# Margin comments on MCSCF nuclear gradients

**At the energy expression.** Orbitals are real and orthonormal, configuration coefficients are real, and $x$ is a nuclear displacement. With spin-summed excitation operators $\hat E_{pq}$, take $D_{pq}=\langle\hat E_{pq}\rangle$ and $d_{pqrs}=\langle\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps}\rangle$, symmetrised like the repulsion integrals $(pq|rs)$ in chemists' notation. With one-electron integrals $h$ and nuclear repulsion $V_{nn}$,

$$E=\operatorname{tr}(Dh)+\tfrac12\sum_{pqrs}d_{pqrs}(pq|rs)+V_{nn}.$$

**At the overlap term.** A small change $\phi_p\to\phi_p+\sum_q\phi_qT_{qp}$ acts on two indices of $h$ and four of $(pq|rs)$. The index symmetries give

$$\delta E=2\operatorname{tr}(FT),\qquad F_{pq}=\sum_rD_{pr}h_{qr}+\sum_{rst}d_{prst}(qr|st).$$

Let a superscript $x$ denote a derivative at $x=0$ with fixed orbital coefficients over the moving basis. To first order the overlap becomes $S=1+xS^x$. Multiplying the orbitals by $S^{-1/2}$ restores orthonormality, so $T=-xS^x/2$ and

$$\frac{\partial E}{\partial x}=\operatorname{tr}(Dh^x)+\tfrac12\sum_{pqrs}d_{pqrs}(pq|rs)^x-\operatorname{tr}(FS^x)+V_{nn}^x.\tag{1}$$

**At "no response".** Collect in $\boldsymbol\lambda$ the nonredundant rotations of the configuration vectors and of the reorthonormalised orbitals, the latter written $e^K$ with $K$ antisymmetric. Then $dE/dx=\partial E/\partial x+\mathbf g\cdot d\boldsymbol\lambda/dx$, where $\mathbf g=\partial E/\partial\boldsymbol\lambda$. A state-specific solution has $\mathbf g=0$, so (1) is its whole gradient, even at a saddle point.

**At the averaged energy.** With fixed weights summing to one, $E_{SA}=\sum_Jw_JE_J$ is stationary, but the gradient $\mathbf g_I$ of root $I$ need not vanish. Assume that this root is nondegenerate and that the Hessian $\mathbf H_{SA}=\partial^2E_{SA}/\partial\boldsymbol\lambda^2$ is invertible. Rotations among equally weighted states leave $E_{SA}$ unchanged. Diagonalising the Hamiltonian among those states makes $E_I$ stationary in these rotations, so they are omitted from $\boldsymbol\lambda$.

Differentiating the stationarity condition gives $\mathbf H_{SA}\,d\boldsymbol\lambda/dx=-\mathbf b^x$, with $\mathbf b^x=\partial^2E_{SA}/\partial\boldsymbol\lambda\,\partial x$. Since the Hessian is symmetric,

$$\mathbf H_{SA}\mathbf z=-\mathbf g_I,\qquad\frac{dE_I}{dx}=\frac{\partial E_I}{\partial x}+\mathbf z\cdot\mathbf b^x.\tag{2}$$

The equation for the multipliers $\mathbf z$ contains no nuclear derivative: one solve per state serves all coordinates.

**At "relaxed densities".** The quantity $\mathbf z\cdot\partial E_{SA}/\partial\boldsymbol\lambda$ is the first-order change of $E_{SA}$ under the step $\mathbf z$, and it is linear in the integrals. Let the antisymmetric matrix $Z$ be the orbital part of that step and $|z_J\rangle$ the change of state $J$. Adding the change to $E_I$ and collecting the coefficient of $h_{pq}$ gives

$$D^{\rm rel}_{pq}=D^I_{pq}+[Z,D^{SA}]_{pq}+\sum_Jw_J\langle z_J|\hat E_{pq}+\hat E_{qp}|J\rangle,$$

where $SA$ marks weighted averages. Likewise $d^I$ gains $\sum_tZ_{pt}d^{SA}_{tqrs}$, the corresponding terms for the other three indices, and its weighted transition terms. With $F$ built from these relaxed densities, (1) yields the gradient (2).

**At the model of twisted ethylene.** Let $x$ be the increase in the pyramidalisation angle of one CH₂ group, starting from a twisted, already pyramidalised geometry. Assume a diradical state 0 and an excited zwitterionic state 1 of different symmetry, with fixed configuration coefficients. One rotation $\kappa$ mixes that carbon's active orbital with a more diffuse one. The assumed energies are

$$E_0=e_0+f_0x+\tfrac12k_0\kappa^2,\qquad E_1=e_1+fx+\tfrac12k_1(\kappa-\Delta-sx)^2,$$

with $k_0,k_1>0$ and weights $1-w$ and $w$.

The following relaxed gradients $G=dE_1/dx$ at $x=0$ are made for the exercise. Their errors, rounding included, are independent, with standard deviation $\sigma$ = 0.001 eV/rad.

| $j$ | $w$ | $G_j$ (eV/rad) |
|---|---|---|
| 1 | 1/4 | 0.223 |
| 2 | 1/2 | −0.119 |
| 3 | 3/4 | −0.386 |

Which parameters do they fix, and what is the state-specific gradient?

**At the model's multiplier.** Define

$$r=\frac{k_1}{k_0},\qquad A=k_1\Delta s,\qquad u=\frac{1-w}{1-w+wr}.$$

The Hessian is $H_{SA}=(1-w)k_0+wk_1$, and the average is stationary at $\kappa=(1-u)\Delta$. There $g_1=-k_1u\Delta$, $z=k_1u\Delta/H_{SA}$ and $b^x=-wk_1s$. Equation (2) becomes

$$G=\underbrace{f+Au}_{\text{unrelaxed}}-\underbrace{Au(1-u)}_{\text{relaxation}}=f+Au^2.\tag{3}$$

At $w=1$, $u$ and $z$ vanish, so $f$ is the state-specific gradient. The parameters $k_0,k_1,\Delta,s$ enter through $r$ and $A$ and cannot be recovered separately.

**At the inversion.** A ratio of differences eliminates $f$ and $A$:

$$\rho=\frac{G_1-G_2}{G_2-G_3}=\frac{(3+2r)(1+3r)^2}{(1+2r)(3+r)^2}.$$

Its logarithmic derivative,

$$\frac{d\ln\rho}{dr}=\frac{4(1+r)(9+13r)}{(1+2r)(3+2r)(1+3r)(3+r)},$$

is positive, so each $\rho$ between 1/3 and 9 fixes one positive $r$. The data give $\rho$ = 1.281 and hence $r$ = 0.695. Then $A=(G_1-G_2)/(u_1^2-u_2^2)$ = 1.099 eV/rad and $f=G_2-Au_2^2$ = -0.501 eV/rad.

**At the error bars.** Since $\partial u/\partial r=-u(1-u)/r$, linearising (3) gives

$$\delta G_j=\delta f+u_j^2\,\delta A-\frac{2A}{r}u_j^2(1-u_j)\,\delta r.$$

Write this as $\delta\mathbf G=M(\delta f,\delta A,\delta r)^{\mathsf T}$. The parameter covariance is $\sigma^2M^{-1}M^{-\mathsf T}$, which gives $\sigma_A$ = 0.003 eV/rad and $\sigma_r$ = 0.008.

To isolate $\delta f=\sum_jc_j\,\delta G_j$, require $\sum_jc_j=1$ and $\sum_jc_ju_j^2=\sum_jc_ju_j^3=0$. The solution is $c_j\propto(u_m-u_n)/u_j^2$, with $(j,m,n)$ cyclic, or 0.362, −1.26 and 1.90 after normalisation. An offset common to all data therefore passes unchanged into $f$. Independent errors are amplified by $(\sum_jc_j^2)^{1/2}$ = 2.30, giving $\sigma_f$ = 0.002 eV/rad.

**At the sign of the force.** At equal weights the inferred model has the unrelaxed gradient $f+Au_2$ = 0.147 eV/rad. Contracting the covariance on both sides with its parameter derivatives, $(1,\,u_2,\,-Au_2(1-u_2)/r)$, gives a standard deviation of 0.001 eV/rad. The relaxation term, -0.266 eV/rad, reverses the sign. In this model the averaged and state-specific forces, $-G_2$ and $-f$, both increase the pyramidalisation, whereas omitting $\mathbf z$ gives a force that reduces it.

The weight $w$ runs from 0 to 1 in the plot, which shows the relaxed gradient (3) through the three data and its unrelaxed part, with $f$, $A$ and $r$ held at their inferred values. The two curves meet only at the ends and reach the state-specific value $f$ at $w=1$. The relaxed gradient changes sign at $w$ = 0.41 and the unrelaxed one at $w$ = 0.63, so between these weights omitting $\mathbf z$ reverses the force.

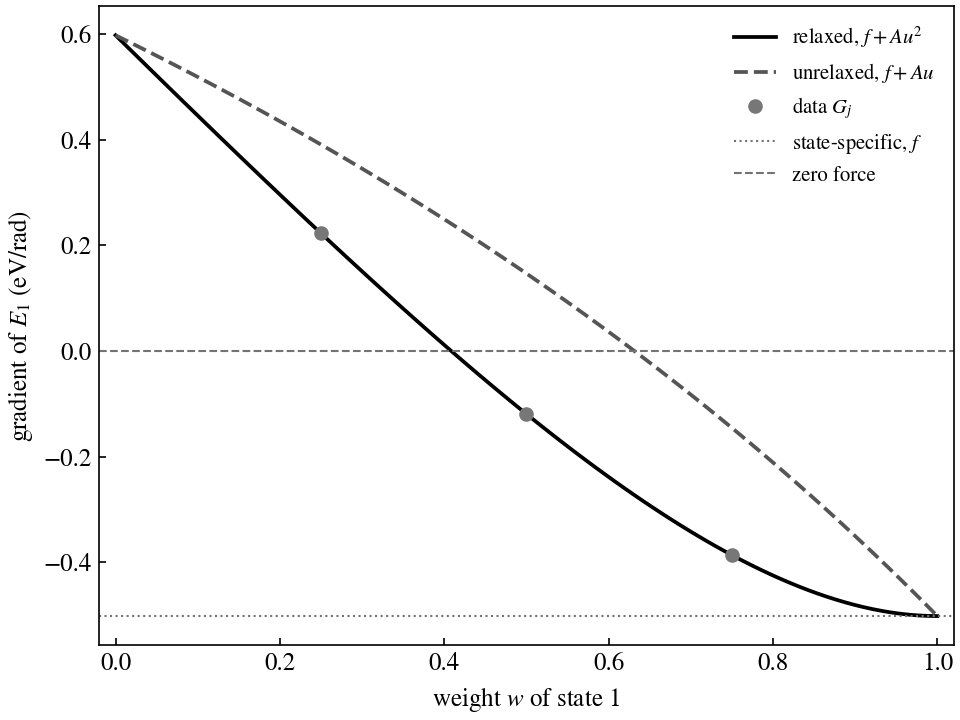

